Dear Ingrid,

Reversible traps slow the long-time surface diffusion of dilute adsorbates from $D$ to

$$D_{\rm eff}=\frac{D}{1+K},\qquad K\simeq x\,e^{B/k_BT}\quad(x\ll1).$$

Here $D$ is the diffusion coefficient on the terrace, $K$ is the equilibrium ratio of trapped to mobile adsorbates, $x$ is the fraction of adsorption sites that are traps, and $B$ is the binding free energy of a trap relative to a terrace site. I derive this first from the spread of a single adsorbate, then from the decay of a coverage profile. Next comes $K$ from the statistics of site occupation, and then a hopping model that removes one of the premises. The last section puts in numbers for a model of H on Si(100) at 700 K.

## Premises and conventions

Let $u$ be the coordinate along a chosen direction in the surface. The coefficient $D$ belongs to that direction: an adsorbate that starts at $u=0$ and stays mobile has $\langle u^2\rangle=2Dt$. If the surface is anisotropic, $D$ depends on the direction, whereas $K$, a ratio of populations, does not. The factor $1/(1+K)$ is then common to all directions.

The premises are these.

1. **Dilution.** Adsorbates move independently of one another, and the traps are far from full, so the capture rate of one adsorbate does not depend on the coverage.
2. **Two states.** A mobile adsorbate diffuses without drift, with coefficient $D$. A trapped adsorbate stays where it is.
3. **First-order exchange.** A mobile adsorbate is captured at the constant rate $k_c$, and a trapped one is released at the constant rate $k_r$. Both rates are positive and the same everywhere on the surface. Capture and release do not displace the adsorbate.
4. **Conservation.** Adsorbates neither arrive nor desorb nor react during the time considered.
5. **Equilibrium statistics.** The temperature $T$ is uniform, and the ratio of the exchange rates agrees with thermal equilibrium between the two kinds of site.

Let $m(u,t)$ and $s(u,t)$ be the densities of mobile and trapped adsorbates, taken uniform across the direction $u$. Premises 2 to 4 give

$$\frac{\partial m}{\partial t}=D\frac{\partial^2 m}{\partial u^2}-k_c m+k_r s,\qquad
\frac{\partial s}{\partial t}=k_c m-k_r s .$$

In a uniform equilibrium both time derivatives vanish, so $k_c m=k_r s$. Hence

$$K=\frac{s}{m}=\frac{k_c}{k_r},$$

and a fraction $1/(1+K)$ of the adsorbates is mobile. I also write $\kappa=k_c+k_r=k_r(1+K)$.

## The spread of one adsorbate

Follow one adsorbate that starts at $u=0$. By premise 1 its probability densities in the two states obey the same equations as $m$ and $s$, now normalised to $\int(m+s)\,du=1$. The densities and their slopes fall off fast enough at large $|u|$ for all boundary terms below to vanish.

Let $P(t)=\int m\,du$ be the probability that the adsorbate is mobile. Integrating the first equation over $u$ removes the diffusion term, and $\int s\,du=1-P$, so

$$\frac{dP}{dt}=-k_cP+k_r(1-P)=k_r-\kappa P .$$

The stationary value is $k_r/\kappa=1/(1+K)$. With $P(0)=P_0$ the solution is

$$P(t)=\frac{1}{1+K}+\left(P_0-\frac1{1+K}\right)e^{-\kappa t}.$$

Next add the two density equations. The exchange terms cancel, which leaves

$$\frac{\partial (m+s)}{\partial t}=D\frac{\partial^2 m}{\partial u^2}.$$

Multiply by $u^2$, integrate over $u$, and integrate by parts twice on the right:

$$\frac{d\langle u^2\rangle}{dt}=D\int u^2\frac{\partial^2m}{\partial u^2}\,du=2D\int m\,du=2D\,P(t).$$

The mean square displacement therefore grows at the terrace rate, weighted by the probability of being mobile. Integration from $0$ to $t$ gives

$$\langle u^2\rangle=\frac{2Dt}{1+K}+2D\left(P_0-\frac1{1+K}\right)\frac{1-e^{-\kappa t}}{\kappa}.$$

The second term stays bounded while the first grows in proportion to $t$. The long-time diffusion coefficient is thus

$$D_{\rm eff}=\lim_{t\to\infty}\frac{\langle u^2\rangle}{2t}=\frac{D}{1+K},$$

whatever the initial state.

The same formula says how long you have to wait. If the adsorbate is drawn from the equilibrium populations, $P_0=1/(1+K)$, the second term is zero and $\langle u^2\rangle=2D_{\rm eff}t$ holds from the start. If it begins on the terrace, $P_0=1$, the ratio of the second term to the first is

$$\frac{K(1-e^{-\kappa t})}{\kappa t}<\frac{K}{(1+K)\,k_rt}<\frac1{k_rt}.$$

If it begins in a trap, $P_0=0$, the ratio is negative, and its magnitude is $(1-e^{-\kappa t})/(\kappa t)$, which is also below $1/(k_rt)$. For the spread of one adsorbate, "rapid exchange" therefore means $k_rt\gg1$: the observation lasts many mean residence times in a trap. Under that condition the rates enter through their ratio $K$. Doubling both $k_c$ and $k_r$ leaves $D_{\rm eff}$ unchanged.

## The decay of a coverage profile

Suppose instead that you prepare a non-uniform coverage and watch it flatten. The density equations are linear, so it is enough to treat one Fourier component, with $m$ and $s$ both proportional to $e^{iqu-\lambda t}$. Substitution gives

$$(Dq^2+k_c-\lambda)\,m=k_r s,\qquad (k_r-\lambda)\,s=k_c m .$$

A non-zero solution requires $(Dq^2+k_c-\lambda)(k_r-\lambda)=k_ck_r$, or, multiplied out,

$$p(\lambda)\equiv\lambda^2-(Dq^2+\kappa)\lambda+Dq^2k_r=0 .$$

The two decay rates are

$$\lambda_\pm=\tfrac12\left[Dq^2+\kappa\pm\sqrt{(Dq^2+\kappa)^2-4Dq^2k_r}\,\right].$$

The expression under the root equals $(Dq^2+k_c-k_r)^2+4k_ck_r$, which is positive, so the rates are real and distinct. For $q\neq0$ their sum and their product are positive, and so both rates are positive.

To place them, evaluate the polynomial at two points:

$$p(\kappa)=-Dq^2k_c<0,\qquad p(k_r)=-k_ck_r<0 .$$

An upward parabola is negative between its roots, so $\lambda_-<k_r<\kappa<\lambda_+$. The fast mode dies out more quickly than $e^{-\kappa t}$, and the slow mode carries the late profile.

For small $q$ insert $\lambda_-=\alpha q^2+\beta q^4+\dots$ into $p(\lambda)=0$. The terms in $q^2$ give $\kappa\alpha=Dk_r$, hence $\alpha=D/(1+K)$. The terms in $q^4$ give $\alpha^2-D\alpha-\kappa\beta=0$, hence $\beta=-\alpha(D-\alpha)/\kappa$. With $D-\alpha=DK/(1+K)$ this becomes

$$\lambda_-=\frac{D}{1+K}\,q^2\left[1-\frac{K}{1+K}\,\frac{Dq^2}{\kappa}+O(q^4)\right].$$

The leading term is the decay rate of a diffusing profile with coefficient $D_{\rm eff}$. Since $\lambda_+\lambda_-=Dq^2k_r$ and $\kappa<\lambda_+<\kappa+Dq^2$, the rate $\lambda_-$ lies between $D_{\rm eff}q^2/(1+Dq^2/\kappa)$ and $D_{\rm eff}q^2$. The leading term therefore suffices when $Dq^2\ll\kappa$.

In the slow mode the populations stand in the ratio

$$\frac sm=\frac{k_c}{k_r-\lambda_-}\;\longrightarrow\;\frac{k_c}{k_r}=K\qquad(q\to0).$$

Traps and terrace are then in local equilibrium, even though the coverage as a whole is not uniform. With $n=m+s=(1+K)m$, the summed density equation turns into

$$\frac{\partial n}{\partial t}=D\frac{\partial^2m}{\partial u^2}=\frac{D}{1+K}\,\frac{\partial^2n}{\partial u^2}.$$

This shows where the factor comes from. The mobile density drives the flux, while the total density has to be rearranged, and the total is larger by $1+K$. The coefficient agrees with that of the single adsorbate, as it must for independent particles.

## The value of K

Let a surface have $N$ adsorption sites, of which $xN$ are traps and $(1-x)N$ are terrace sites. Each site holds at most one adsorbate, and there is no other interaction. Let $z_m$ and $z_t$ be the partition functions of an adsorbate held at one terrace site and at one trap, with energies counted from a common zero. They include the vibrations and any local degeneracy. Define the binding free energy by

$$B=k_BT\ln\frac{z_t}{z_m}.$$

It is positive when the trap is the more favourable site. An equivalent statement is that moving an adsorbate from one given terrace site to one given empty trap lowers the free energy by $B$. The number of sites of each kind is not part of $B$; it enters separately through $x$.

In equilibrium both kinds of site share one fugacity $\zeta$. An empty site has weight 1 and an occupied site has weight $\zeta z_m$ or $\zeta z_t$, so the occupancies are

$$\theta_m=\frac{\zeta z_m}{1+\zeta z_m},\qquad \theta_t=\frac{\zeta z_t}{1+\zeta z_t}.$$

Eliminating $\zeta$ through $\theta_t/(1-\theta_t)=e^{B/k_BT}\,\theta_m/(1-\theta_m)$ gives

$$\theta_t=\frac{\theta_m e^{B/k_BT}}{1+\theta_m\,(e^{B/k_BT}-1)} .$$

The ratio of trapped to mobile adsorbates follows by counting sites:

$$\frac{x\,\theta_t}{(1-x)\,\theta_m}=\frac{x}{1-x}\;\frac{e^{B/k_BT}}{1+\theta_m\,(e^{B/k_BT}-1)} .$$

For $B>0$ the traps are unsaturated when $\theta_me^{B/k_BT}\ll1$. This is a stronger demand than $\theta_m\ll1$, because the exponential exceeds one. In this limit the coverage drops out:

$$K=\frac{x}{1-x}\,e^{B/k_BT}\simeq x\,e^{B/k_BT}\qquad(x\ll1).$$

A small trap fraction does not imply a small $K$. In the small-$x$ form, $K$ reaches one when $B=k_BT\ln(1/x)$, and the diffusion coefficient is then halved.

## Site-by-site hopping

Premise 3 replaces the encounters with individual traps by a constant capture rate. A hopping model does without this. Take a rectangular lattice with spacing $a$ along $u$, and give each site $i$ the equilibrium weight $w_i=1$ on the terrace or $w_i=e^{B/k_BT}$ at a trap. From site $i$ a lone adsorbate hops to each of its two neighbours along $u$ at the rate $g/w_i$, and to each of its two transverse neighbours at the rate $h/w_i$, with $g,h>0$.

The equilibrium flux from $i$ to a neighbour $j$ along $u$ is proportional to $w_i\,g/w_i=g$, equal to the flux back. The same holds for $h$, so the weights $w_i$ do describe equilibrium.

Arrange the traps in any way within a finite patch, and repeat the patch periodically. Let $P_i$ be the probability of being at site $i$ of the patch, and let $\Delta$ be the displacement along $u$ in the unfolded lattice. Hops by $+a$ and $-a$ have equal rates from every site, so the terms linear in $\Delta$ cancel:

$$\frac{d\langle\Delta^2\rangle}{dt}=\sum_iP_i\frac{g}{w_i}\left\langle(\Delta+a)^2+(\Delta-a)^2-2\Delta^2\right\rangle_i=2a^2g\sum_i\frac{P_i}{w_i},$$

where $\langle\dots\rangle_i$ is the mean over adsorbates at site $i$. On a finite connected patch $P_i$ tends to its equilibrium value $w_i/\sum_jw_j$. Each term of the last sum then equals $1/\sum_jw_j$. With $N$ sites in the patch, $\sum_jw_j=N(1-x+xe^{B/k_BT})$, and therefore

$$D_{\rm eff}=\frac{a^2g}{1-x+x\,e^{B/k_BT}}=\frac{D}{(1-x)(1+K)},\qquad D=a^2g .$$

The positions of the traps have dropped out; their fraction remains. The factor $1/(1-x)$ arises because a hop out of a trap moves the adsorbate by $a$, whereas premise 3 lets release happen on the spot. Terrace sites contribute $D/(1+K)$ to the sum, and traps contribute $x/(1-x)$ times as much. For $x\to0$ at fixed $K$ the two models give the same $D_{\rm eff}=D/(1+K)$.

## What a temperature series would show

Let the terrace coefficient follow $D=D_0e^{-E/k_BT}$, and let $B=U-TS$, with $D_0$, $E$, $U$ and $S$ independent of temperature. Then $K=x\,e^{U/k_BT-S/k_B}$ for small $x$, and $\ln K$ has the slope $U$ against $1/k_BT$. The apparent activation energy is

$$E_{\rm app}=-\frac{d\ln D_{\rm eff}}{d(1/k_BT)}=E+\frac{K}{1+K}\,U .$$

The traps add the binding energy $U$, weighted by the trapped fraction. For $K\ll1$ the slope is that of the terrace, $E$; for $K\gg1$ it approaches $E+U$.

If you know $D$, $D_{\rm eff}$ and $x$ at one temperature, solving the small-$x$ result for $B$ gives

$$B=k_BT\ln\left[\frac1x\left(\frac{D}{D_{\rm eff}}-1\right)\right].$$

## Numbers for a model of H on Si(100)

Consider H atoms on a Si(100) terrace with isolated defect traps at 700 K, observed for 3600 s. The remaining parameters are assumed, and the results are those of this model:

- trap fraction $x$: 0.001
- binding free energy $B$: 0.5 eV
- terrace coefficient $D$ along the chosen direction: 2 nm²/s
- release rate $k_r$: 0.01 s⁻¹
- occupancy $\theta_m$ of terrace sites: 10⁻⁶

The thermal energy $k_BT$ is 0.0603 eV, so $e^{B/k_BT}$ is 3980. Multiplied by the trap fraction, this gives $K$ = 3.98. The traps hold a fraction 0.799 of the adsorbed H, although they make up a fraction 0.001 of the sites.

The long-time coefficient follows as

$$D_{\rm eff}=\frac{D}{1+K},$$

which is 0.402 nm²/s. The traps slow the diffusion by a factor of 4.98.

The trap occupancy $\theta_t$ is 0.00396. By the formula for the population ratio, finite filling lowers $K$ by a smaller fraction than this. The hopping model, with its terms in $x$ kept, gives a $D_{\rm eff}$ that is larger by a fraction 2.0 × 10⁻⁴. The populations relax in a time $1/\kappa$ of 20.1 s, and the bound $1/(k_rt)$ on the relative correction to $\langle u^2\rangle$ is 0.0278.

For an H atom drawn from the equilibrium populations, the root mean square displacement along $u$ after 3600 s is 53.8 nm. Without traps it would be 120 nm. For an atom that starts on the terrace, the full formula with $P_0=1$ gives 54.4 nm, slightly more than the equilibrium value because the atom begins in its mobile state.

Integrating $d\langle u^2\rangle/dt=2D\,P(t)$ gives a long-time coefficient that does not depend on the initial state, and the figure shows this as $\langle u^2\rangle/2t$ against time for three starts. The fixed parameters are $T$ = 700 K, $x$ = 0.001, $B$ = 0.5 eV, $D$ = 2 nm²/s and $k_r$ = 0.01 s⁻¹. The curve for a start on the terrace falls from near $D$, the one for a start in a trap rises from near zero, and both approach the constant $D_{\rm eff}$ of the equilibrium start.

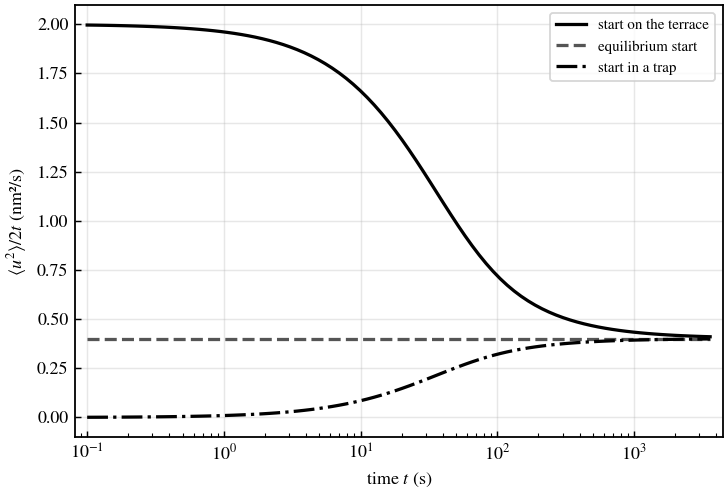

Yours,
Martin